# Critical cooling rate for copper decoration of voids

**Student:** A silicon crystal holds dissolved copper and a population of voids. I cool it at a constant rate. Why should there be a particular rate that separates decorated voids from bare ones?

**Lecturer:** Copper needs diffusion time to reach a void, and the cooling rate fixes how much of it there is. The captured fraction varies smoothly with the rate, so "critical" needs a definition. I call the decoration substantial when the voids have captured at least the fraction $1-1/e$ of the copper. The critical rate $q_c$ is the fastest cooling that achieves this.

**Student:** Then state what you assume before you calculate.

**Lecturer:** These are the premises.

1. There are $N$ identical voids per volume. Each acts as a sphere of fixed effective radius $r$, on whose surface the dissolved copper concentration is zero.
2. Each void sits at the centre of a spherical cell of radius $R$ with $\tfrac{4\pi}{3}R^3=1/N$. By symmetry between neighbours, no copper crosses the outer surface of the cell.
3. Copper moves by diffusion alone, with $D(T)=D_0e^{-E/kT}$, where $T$ is the absolute temperature and $k$ is Boltzmann's constant. There are no other sinks.
4. At $t=0$ the copper is uniform with concentration $C_0$, and the temperature is $T_0$. Then $T=T_0-qt$ with $q>0$, down to a final temperature $T_f>0$.
5. The voids are sparse: $\varepsilon=r/R$ is small, and I take the leading result as $\varepsilon\to0$.

## Capture by one void

**Student:** The usual move is to write a steady flux into a sphere. But your temperature is falling, so $D$ changes all the time. Nothing is steady.

**Lecturer:** The change of $D$ can be removed without approximation. At any instant $D$ is the same everywhere in the cell, so I replace time by

$$\theta(t)=\int_0^t D\big(T(t')\big)\,dt' .$$

Since $d\theta=D\,dt$, the diffusion equation $\partial c/\partial t=D\nabla^2c$ becomes

$$\frac{\partial c}{\partial\theta}=\frac{1}{\rho^2}\frac{\partial}{\partial\rho}\left(\rho^2\frac{\partial c}{\partial\rho}\right),\qquad c(r)=0,\qquad \left.\frac{\partial c}{\partial\rho}\right|_{R}=0 .$$

No temperature appears in it. The cooling history enters through the final value of $\theta$.

**Student:** Fine, but you still have to solve it.

**Lecturer:** I look for modes $\phi(\rho)e^{-\lambda\theta}$, so that $-\nabla^2\phi=\lambda\phi$. Multiply by $\phi$ and integrate over the cell outside the void. The boundary terms vanish, which leaves

$$\lambda\int\phi^2\,dV=\int|\nabla\phi|^2\,dV>0 .$$

The inequality is strict because a constant that vanishes at $r$ is zero everywhere. So I may write $\lambda=\kappa^2$ with $\kappa>0$. The function $\rho\phi$ obeys $(\rho\phi)''=-\kappa^2\rho\phi$ and vanishes at $r$, hence

$$\phi(\rho)=\frac{\sin\kappa(\rho-r)}{\rho}.$$

Setting the slope at $R$ to zero gives $\kappa R\cos\kappa(R-r)=\sin\kappa(R-r)$, or

$$\tan\kappa(R-r)=\kappa R .$$

**Student:** That is a transcendental equation. Where does a simple capture rate come from?

**Lecturer:** From its smallest root. Put $x=\kappa R$. On the lowest branch, $x(1-\varepsilon)=\arctan x$, so

$$\varepsilon=1-\frac{\arctan x}{x}=\frac{x^2}{3}-\frac{x^4}{5}+\dots$$

The ratio $\arctan x/x$ falls steadily from 1 to 0 for $x>0$, so each $\varepsilon$ between 0 and 1 has one root on this branch. As $\varepsilon\to0$ this root tends to zero with $x_1^2/(3\varepsilon)\to1$. To leading order,

$$\kappa_1^2=\frac{3r}{R^3}=4\pi Nr ,$$

where the last step uses $R^3=3/(4\pi N)$.

**Student:** You kept one mode. The starting profile is uniform, and it contains all of them.

**Lecturer:** Then let us count their shares. The modes are orthogonal and complete by the Sturm–Liouville theorem. Expanding the uniform start in them and integrating over the volume $V$ outside the void gives the fraction of copper still dissolved:

$$F(\theta)=\sum_n w_n e^{-\kappa_n^2\theta},\qquad w_n=\frac{\left(\int\phi_n\,dV\right)^2}{V\int\phi_n^2\,dV},\qquad \sum_n w_n=1 .$$

The last equality is $F(0)=1$. For the slowest mode, scale the amplitude and write $s=\rho/R$:

$$\frac{\phi_1}{\kappa_1}=\frac{\sin x_1(s-\varepsilon)}{x_1s}.$$

This lies between 0 and 1, and it tends to 1 at every fixed $s>0$ as $\varepsilon\to0$. By bounded convergence both integrals in $w_1$ tend to $V$, so $w_1\to1$.

**Student:** And the leftover modes cannot spoil the decay later?

**Lecturer:** They decay faster than the first, so their sum lies between 0 and $(1-w_1)e^{-\kappa_1^2\theta}$. Therefore

$$\left|F(\theta)-e^{-\kappa_1^2\theta}\right|\le 1-w_1 ,$$

and the right side vanishes for sparse voids. The captured fraction is

$$P=1-e^{-\Lambda},\qquad \Lambda=4\pi Nr\int D\,dt .$$

I call $\Lambda$ the capture exponent.

## Constant-rate cooling

**Student:** Now bring back the cooling.

**Lecturer:** Since $dt=-dT/q$,

$$\Lambda=\frac{4\pi NrD_0}{q}\int_{T_f}^{T_0}e^{-E/kT}\,dT
=\frac{4\pi NrD_0}{q}\big[J(T_0)-J(T_f)\big],$$

with $J(T)=\int_0^T e^{-E/kT'}\,dT'$. Substitute $T'=T/(1+s)$, where $s$ now denotes a new integration variable. Then $dT'=-T\,ds/(1+s)^2$, and $T'=0$ corresponds to $s=\infty$. With $u=E/kT$,

$$J(T)=T\,e^{-u}g(u),\qquad g(u)=\int_0^\infty\frac{e^{-us}}{(1+s)^2}\,ds .$$

**Student:** I wanted a formula, and you gave me another integral. Can't I just use $kT_0^2/E$ as the effective temperature interval?

**Lecturer:** Let us see what that requires. Integrate $g$ by parts once:

$$g(u)=\frac1u-\frac2u\int_0^\infty\frac{e^{-us}}{(1+s)^3}\,ds .$$

The remaining integral is positive and smaller than $\int_0^\infty e^{-us}ds=1/u$. Hence

$$1-\frac2u<u\,g(u)<1 .$$

For $u_0=E/kT_0\to\infty$, therefore, $u_0g(u_0)\to1$ and $J(T_0)$ approaches $(kT_0^2/E)\,e^{-u_0}$.

**Student:** What about the piece below $T_f$?

**Lecturer:** Let $u_f=E/kT_f$. For $u_0>2$ the same bounds give

$$\frac{J(T_f)}{J(T_0)}<\frac{(T_f/T_0)^2}{1-2/u_0}\,e^{-(u_f-u_0)} .$$

If $T_f/T_0$ is fixed below 1, then $u_f-u_0=u_0(T_0/T_f-1)$ grows without limit together with $u_0$, and this ratio vanishes. So your short form is the limit

$$\Lambda\simeq\frac{4\pi NrD(T_0)\,kT_0^2}{Eq}\qquad(kT_0\ll E).$$

When $kT_0$ is not much smaller than $E$, keep $g$.

**Student:** In which direction does the short form err?

**Lecturer:** Upwards. The bound $u_0g(u_0)<1$ and the subtraction of the positive $J(T_f)$ both make the full exponent smaller than the short form.

## The critical rate

**Student:** So set the exponent to one?

**Lecturer:** Yes. $P=1-e^{-\Lambda}$ rises with $\Lambda$, and it equals $1-1/e$ at $\Lambda=1$. Since $\Lambda$ is proportional to $1/q$, we can write $\Lambda=q_c/q$ with

$$\boxed{\,q_c=4\pi NrD_0\left[T_0e^{-u_0}g(u_0)-T_fe^{-u_f}g(u_f)\right]\,}$$

Substantial decoration, as defined at the start, occurs under the premises when $q\le q_c$. In the limit $kT_0\ll E$ this becomes $q_c\simeq4\pi NrD(T_0)kT_0^2/E$.

**Student:** I object to premise 1. A hot void may hand copper back to the crystal. Then the concentration at its surface is not zero.

**Lecturer:** Suppose it has some value $c_s(t)\ge0$ instead, with the other premises unchanged. Subtract the zero-boundary solution from the new one. The difference starts at zero, obeys the same diffusion equation, has a non-negative value at the void and no flux at $R$. By the maximum principle it stays non-negative. More copper remains dissolved, or at least no less, so the net capture cannot increase.

**Student:** Then your $q_c$ is no longer the threshold.

**Lecturer:** It remains a necessary bound. If $q>q_c$, the capture falls short of $1-1/e$ even with perfect absorption, and copper release cannot repair that. With release, $q\le q_c$ is required but no longer guarantees the result.

**Student:** Small voids are small targets. Surely they demand slower cooling?

**Lecturer:** At fixed $N$, yes, because $q_c$ is proportional to $r$. Now hold the total void volume per crystal volume, $v=\tfrac{4\pi}{3}Nr^3$, fixed instead, and let $r$ be the geometric radius. Then

$$4\pi Nr=\frac{3v}{r^2}.$$

Halving the radius gives eight times as many voids and a critical rate four times as high. The larger number outweighs the smaller target.

## A numerical illustration

**Student:** Give me numbers for small voids in nitrogen-doped silicon, cooled from 600 °C.

**Lecturer:** I treat a model crystal of that kind. Nitrogen enters through the void population alone, for which I take an assumed density $N=$ 10⁷ cm$^{-3}$ and an assumed effective radius $r=$ 30 nm. For copper I take the assumed values $D_0=$ 3 × 10⁻⁴ cm$^2$/s and $E=$ 0.2 eV. The ramp ends at $T_f=$ 300 K.

**Student:** First show me that these voids are sparse.

**Lecturer:** The cell radius is $R=$ 28.8 µm, so $\varepsilon=$ 0.00104. Solving the transcendental equation for this cell gives a $\kappa_1^2$ that exceeds $4\pi Nr$ by 0.19 percent. All faster modes together have the weight $1-w_1=$ 6.7 × 10⁻⁷. The leading result serves here.

**Student:** And the short form with $kT_0^2/E$?

**Lecturer:** The starting temperature is $T_0=$ 873.15 K, which gives $u_0=$ 2.66. This is below 3, so the condition $kT_0\ll E$ is not met, and we need the full expression. The steps are:

| Quantity | Value |
|---|---|
| $D(T_0)$ | 2.10 × 10⁻⁵ cm$^2$/s |
| $g(u_0)$ | 0.232 |
| $J(T_0)$ | 14.2 K |
| $J(T_f)$ | 0.0137 K |
| $4\pi NrD_0$ | 0.113 s$^{-1}$ |

The product of the last entry with $J(T_0)-J(T_f)$ is

$q_c=$ 1.60 K/s, or 96.1 K per minute.

**Student:** What would the short form have told me?

**Lecturer:** It gives 2.60 K/s, which is 1.62 times the full result. A ramp between the two values would pass the short test and still miss the chosen capture fraction.

**Student:** Then compare a slow ramp with a fast one.

**Lecturer:** Use $P=1-e^{-q_c/q}$:

| Cooling rate (K/s) | Exponent $\Lambda$ | Copper captured (percent) |
|---|---|---|
| 0.5 | 3.20 | 95.9 |
| 1.60 | 1 | 63.2 |
| 5 | 0.320 | 27.4 |

In this model crystal, the slower ramp meets the criterion for substantial decoration and the faster one fails it.

The full exponent is compared with the short form in the plot of captured copper against cooling rate, for $N=$ 10⁷ cm$^{-3}$, $r=$ 30 nm, the same copper data and a ramp from 600 °C to 300 K. Both curves fall smoothly as the cooling gets faster, so the threshold comes from the chosen level $1-1/e$ and not from a jump in the capture. The full curve crosses that level at $q_c$, while the short form, which overstates the capture, crosses it only at 2.60 K/s.

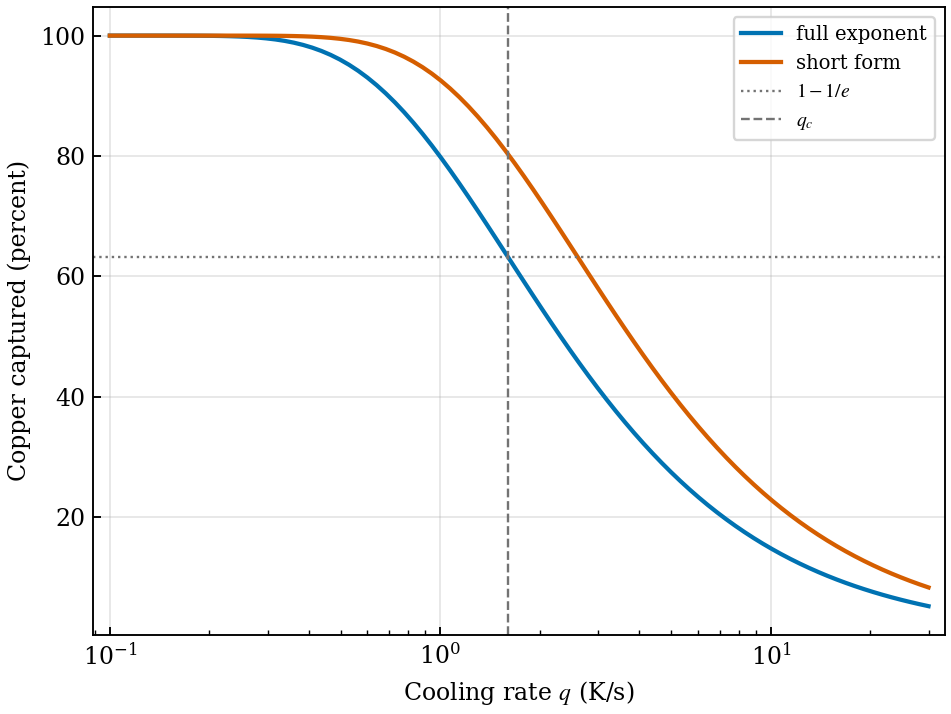

